# How ions and electrons set the energy of a longitudinal wave

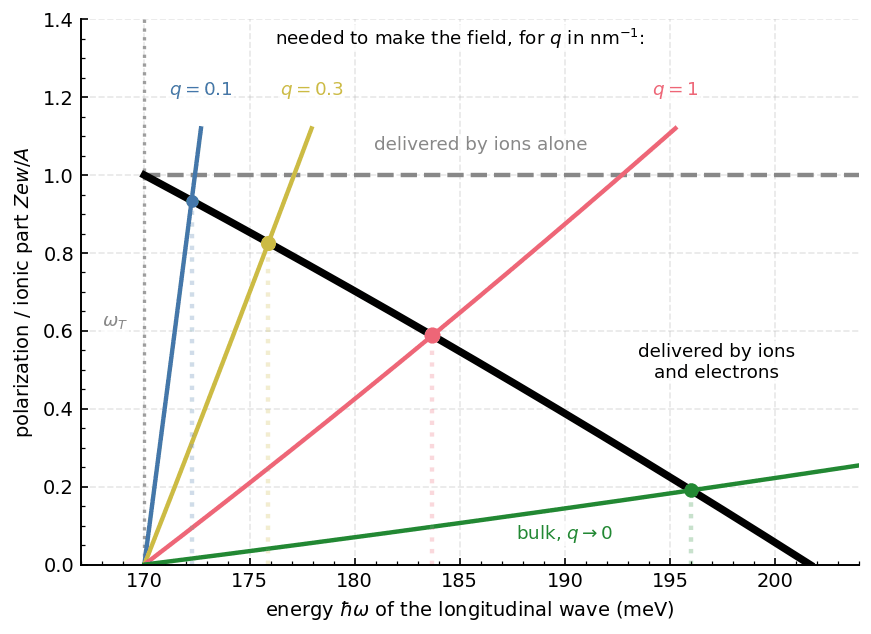

## What the figure shows

The graph describes a model polar monolayer: a flat, insulating sheet in vacuum, with two kinds of ion. Its round-number parameters are close to those of hexagonal boron nitride. The curves come from a continuum calculation that leaves out short-range forces that vary with wavelength.

The horizontal axis is the energy of a longitudinal wave, in which the ions move along the direction of travel. It runs from about 167 to 204 meV. The vertical axis, from 0 to 1.4, is the layer's polarization divided by its ionic part, $Zew/A$. Here $w$ is the displacement of one kind of ion relative to the other, $Ze$ the effective charge that moves with it, and $A$ the cell area.

**The starting line.** A grey dotted vertical line stands at 170 meV, labelled $\omega_T$. This is the energy of the transverse wave, in which the ions move sideways.

**Two supply lines.** Both start on that vertical line at height 1. A grey dashed one, "delivered by ions alone", stays level. A thick black one, "delivered by ions and electrons", falls almost straight and reaches zero near 202 meV.

**Four demand lines.** These coloured lines fan out from the bottom of the starting line, at 170 meV and height zero. They show the polarization "needed to make the field". Three belong to the single layer, at wavevectors $q$ of 0.1 (blue, very steep), 0.3 (yellow) and 1 nm⁻¹ (salmon). The fourth, green and nearly flat, is for a bulk crystal built from the same layers.

**Four dots.** Each coloured line has a dot where it crosses the black one, and a pale dotted line drops from the dot to the energy axis. From left to right, the dots move steadily down the black line:

| Dot | Energy (meV) | Height |
|---|---|---|
| blue | 172 | 0.93 |
| yellow | 176 | 0.83 |
| salmon | 184 | 0.59 |
| green | 196 | 0.19 |

## What it means

**Step 1: a higher energy needs a field.** At 170 meV the springs between the ions do all the work. To oscillate faster, the ions need an extra restoring force, and here an electric field provides it. The wave makes this field itself, through its polarization. That is why every coloured line starts at zero and rises: more energy above $\omega_T$ calls for more field, and so for more polarization.

**Step 2: the wavelength sets the price.** A longitudinal wave piles up positive and negative charge half a wavelength apart. In a single layer, a shorter wave packs more charge into each area, so the same polarization makes a stronger field. The demand line is then less steep. As $q$ shrinks towards zero, the line turns upright and its crossing slides back to 170 meV. In a single layer, very long longitudinal and transverse waves therefore have the same energy.

**Step 3: neighbours make the field cheap.** In the bulk, the fields of many layers add up. Compare the salmon and green lines near 195 meV: salmon has climbed to 1.12, green only to about 0.18. The bulk gets the same field from roughly one sixth of the polarization. Its line also keeps a finite slope for long waves, so the energy difference survives. (Here "$q\to0$" means waves that are long compared with the layer spacing but still much shorter than light of the same frequency.)

**Step 4: the electrons push back.** The field opposes the ionic polarization. The electrons follow the field, so their contribution subtracts, and it grows as the field grows. This is the fall of the black line. The dashed line shows what would happen if the electrons did not respond to the field, with $Ze$ and the springs unchanged.

The gap between the two crossings on one coloured line measures what this response costs. On the blue line they almost coincide. On the salmon line the dashed crossing lies near 193 meV, so the electrons lower the wave by about 9 meV.

For the bulk, the dashed crossing is off the page, but it can be calculated. Along a demand line, height is proportional to $E^2-E_T^2$, where $E$ is the wave's energy and $E_T=170$ meV. At the green dot this difference is $196^2-170^2=9516$ meV², for a height of 0.19. Height 1 needs $9516/0.19\approx50\,100$ meV², which gives

$$E\approx\sqrt{170^2+50\,100}\approx281\ \text{meV}.$$

Without the electrons' response, the bulk wave would lie about 111 meV above the transverse one, instead of 26.

**Step 5: a dot's height is a screening factor.** In the bulk, the electrons divide the ionic polarization by $\varepsilon_\infty$, the dielectric constant due to electrons alone. In this model $\varepsilon_\infty$ is a little above 5, which puts the green dot at $1/\varepsilon_\infty\approx0.19$. In the single layer the factor depends on wavelength: the electrons take away only 7% of the ionic polarization at the blue dot, but 41% at the salmon one.

The dots also show that the wave with the largest energy shift keeps the smallest share of its ionic polarization. What stiffens the wave is the field, and in the bulk a small remaining polarization is enough to make a strong one.